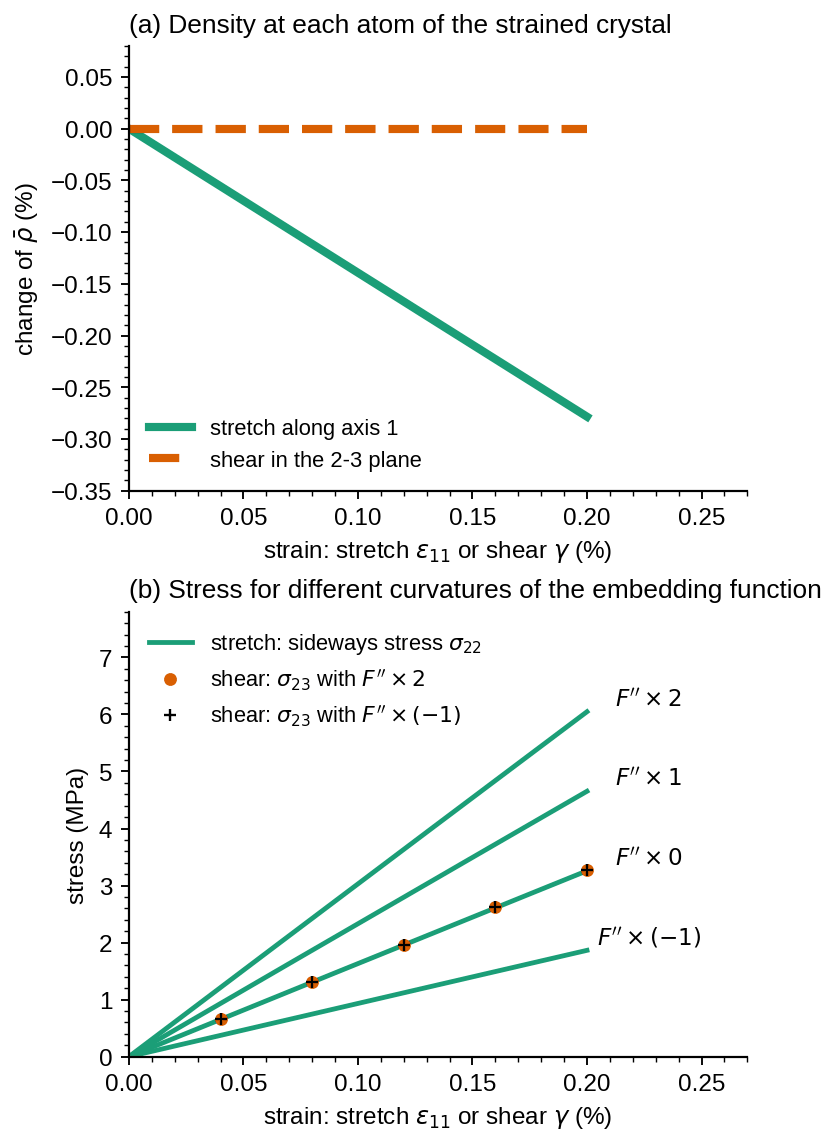

Take a static, stress-free cubic crystal with one atom per cell of volume $\Omega$ and energy per atom $E=F(\bar\rho)+\tfrac12\sum\phi$. Here $\phi$ is a central pair energy and $\bar\rho$ sums central contributions from the neighbours. The plotted model is bcc, with caesium's approximate lattice constant and cohesive energy.

Differentiate $E$ twice with respect to strain. The terms in $\phi$ and $F'$ act as one central pair potential, so they give the same constant $p$ to $C_{12}$ and $C_{44}$. The curvature adds $F''/\Omega$ times a product of two first derivatives of $\bar\rho$. By symmetry, both stretches have the derivative $v=\partial\bar\rho/\partial\varepsilon_{11}=\partial\bar\rho/\partial\varepsilon_{22}$, while shear has none: compare the initial slopes in (a). Multiplying $F''$ by $s$, with $F'$ fixed at the unstrained density, gives

$$\frac{\sigma_{22}}{\varepsilon_{11}}=p+s\,\frac{F''v^2}{\Omega},\qquad \frac{\sigma_{23}}{\gamma}=p.$$

**Test.** In (b), at fixed strain, the teal lines must be equally spaced per unit of $s$, and both sets of shear markers must fall on the one line where curvature is absent. They do.

**New case.** Which $s$ would let the crystal stretch along axis 1, its width held fixed, without sideways stress? At the right-hand ends, divide the height of the marked line by the spacing, then change the sign: $s\approx-2.3$.